# Field-enhanced leakage through a deep trap: limits and scaling

## The model and its two numbers

An electron leaves a trap at depth $\Delta E$ below the conduction-band edge, in a uniform field of magnitude $F$. Take $q>0$, a parabolic tunnelling mass $m$, and a neutral trap without Coulomb barrier lowering. Thermal excitation lifts the electron to an energy $\varepsilon$ below the local band edge, and it tunnels from there.

**Predict:** how does the tunnelling exponent depend on $\varepsilon$?

The barrier falls linearly from $\varepsilon$ to zero, so the WKB exponent is

$$2\int_0^{\varepsilon/qF}\frac{\sqrt{2m(\varepsilon-qFx)}}{\hbar}\,dx=\frac{4\sqrt{2m}\,\varepsilon^{3/2}}{3q\hbar F}.$$

Stopping at $\varepsilon$ below the edge saves a Boltzmann factor $e^{\varepsilon/kT}$. Give every energy interval the same coupling, above and below the edge. Relative to thermal emission, the total rate is then $1+\Gamma$. With $u=\varepsilon/\Delta E$,

$$\Gamma=D\int_0^1 e^{Du-Ku^{3/2}}du,\qquad D=\frac{\Delta E}{kT},\qquad K=\frac{4\sqrt{2m}\,\Delta E^{3/2}}{3q\hbar F}.$$

The five quantities $kT,\Delta E,m,qF,\hbar$ contain three independent dimensions, which leaves two groups. A useful pair is $D$ and

$$f=\frac{F}{F_0},\qquad F_0=\frac{\sqrt{24m(kT)^3}}{q\hbar},\qquad f^2=\frac{4D^3}{27K^2}.$$

## Strong field, saddle inside the range

**Predict:** which energy contributes most?

Setting the derivative of the exponent to zero gives $u_s=\left(\tfrac{2}{3}D/K\right)^2$, or $\varepsilon_s=3f^2kT$. Put $u=u_st^2$:

$$\Gamma=6f^2\int_0^{f_c/f}t\,e^{f^2(3t^2-2t^3)}dt,\qquad f_c=\sqrt{D/3}.$$

The saddle is at $t=1$, inside the range if $f<f_c$. With $t=1+s$ the exponent becomes $f^2(1-3s^2-2s^3)$. The Gaussian has variance $\langle s^2\rangle=1/(6f^2)$, and the leading corrections are

$$-2f^2\langle s^4\rangle+2f^4\langle s^6\rangle=-\frac{1}{6f^2}+\frac{5}{36f^2}=-\frac1{36f^2}.$$

Hence

$$\boxed{\Gamma\simeq2\sqrt{3\pi}\,\frac{F}{F_0}\,e^{(F/F_0)^2}\left[1-\frac{F_0^2}{36F^2}\right]}$$

for $f\gg1$ and $f_c-f\gg1/\sqrt6$, so that the saddle lies many Gaussian widths from both ends. The depth $\Delta E$ has dropped out, and the exponent scales as $F^2m^{-1}T^{-3}$.

## Weak field

**Predict:** does $\Gamma$ vanish linearly with $F$?

For $f\ll1$ and $K\gg D$, tunnelling confines the integral to small $u$. Expand $e^{Du}$ and extend the upper limit to infinity. The added tail is at most $De^{D-K}/(\tfrac{3}{2}K-D)$. With $b=DK^{-2/3}=3(f/2)^{2/3}$ and $\Gamma_E$ the Euler gamma function,

$$\Gamma\simeq\frac23\sum_{n=0}^{\infty}\frac{\Gamma_E\!\left(\tfrac{2(n+1)}3\right)}{n!}b^{n+1}
=\frac23\left[\Gamma_E(\tfrac23)\,b+\Gamma_E(\tfrac43)\,b^2+\dots\right].$$

The leading term scales as $F^{2/3}m^{-1/3}T^{-1}$, and its relative correction is proportional to $b$. Heating or a heavier mass leads here too. $K$ does not depend on $T$, so heating requires $K\gg1$ as well.

## Saddle beyond the trap level

**Predict:** what dominates once $f>f_c$?

The exponent now rises up to $u=1$, where its slope is $D-\tfrac{3}{2}K$ and its curvature $-\tfrac{3}{4}K$. Expansion about this end gives

$$\Gamma\simeq\frac{D\,e^{D-K}}{D-\tfrac{3}{2}K}\left[1-\frac{\tfrac{3}{4}K}{(D-\tfrac{3}{2}K)^2}\right].$$

This holds for large $D-\tfrac{3}{2}K$ and a small correction. Cooling at fixed $F$ leads here. Multiplying by the thermal factor $e^{-D}$ leaves $e^{-K}$, whose exponent is independent of temperature.

For $F\to\infty$ or $m\to0$ at fixed $D$, $K\to0$ and

$$\Gamma\simeq e^D-1-KD\int_0^1u^{3/2}e^{Du}du.$$

For a shallow level, $\Delta E\to0$ at fixed $F$ and $T$, $\Gamma\simeq D+D^2/2$.

At $f=f_c\gg1$ half the Gaussian survives, and the odd terms no longer cancel:

$$\Gamma\simeq\sqrt{3\pi}\,f_c\,e^{f_c^2}\left[1-\frac{1}{3\sqrt{3\pi}\,f_c}\right].$$

The endpoint correction reaches order one when $|1-f_c/f|\sim1/\sqrt{2D}$, which sets the width of this crossover.

## Numbers for a silicon junction

Take 300 K, 5 × 10⁵ V/cm, and a gap of 1.12 eV (300 K, compiled value, Dahvyd Wing 2021). The midgap trap has $\Delta E=$ 0.560 eV. The tunnelling mass is assumed to be 0.25 electron masses, so the results are the model's.

**Predict:** which regime applies?

Here $F_0=$ 3.69 × 10⁵ V/cm, $f=$ 1.36, $D=$ 21.7, $K=$ 28.6 and $f_c=$ 2.69. The saddle lies 0.143 eV below the band edge, inside the range by 3.26 Gaussian widths.

| Evaluation | $\Gamma$ |
|---|---|
| Full integral | 50.4 |
| Saddle formula | 52.3 |
| Saddle with correction | 51.5 |

The saddle formula differs from the integral by 3.7%, and the correction brings it closer.

Now vary one parameter at a time, holding the others, including $\Delta E$, fixed:

| Parameter | $f=1$ | $f=f_c$ |
|---|---|---|
| Field (V/cm) | 3.69 × 10⁵ | 9.91 × 10⁵ |
| Temperature (K) | 367 | 151 |
| Mass (electron masses) | 0.459 | 0.0636 |
| Depth (eV) | none | 0.143 |

Tunnelling equals thermal emission, $\Gamma=1$, already at 7.64 × 10⁴ V/cm, below $F_0$.

The full integral starts along the $F^{2/3}$ law, climbs steeply with the saddle formula once $f>1$, and drops away from that formula around $f=f_c$, where the saddle reaches the trap level. The curves show $\Gamma$ against field for the midgap trap, with $T=$ 300 K, $\Delta E=$ 0.560 eV and a mass of 0.25 electron masses held fixed.

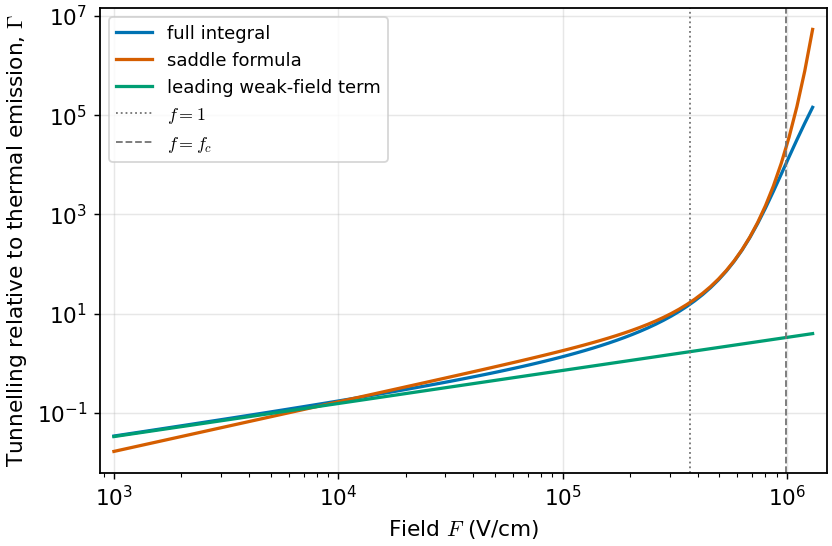

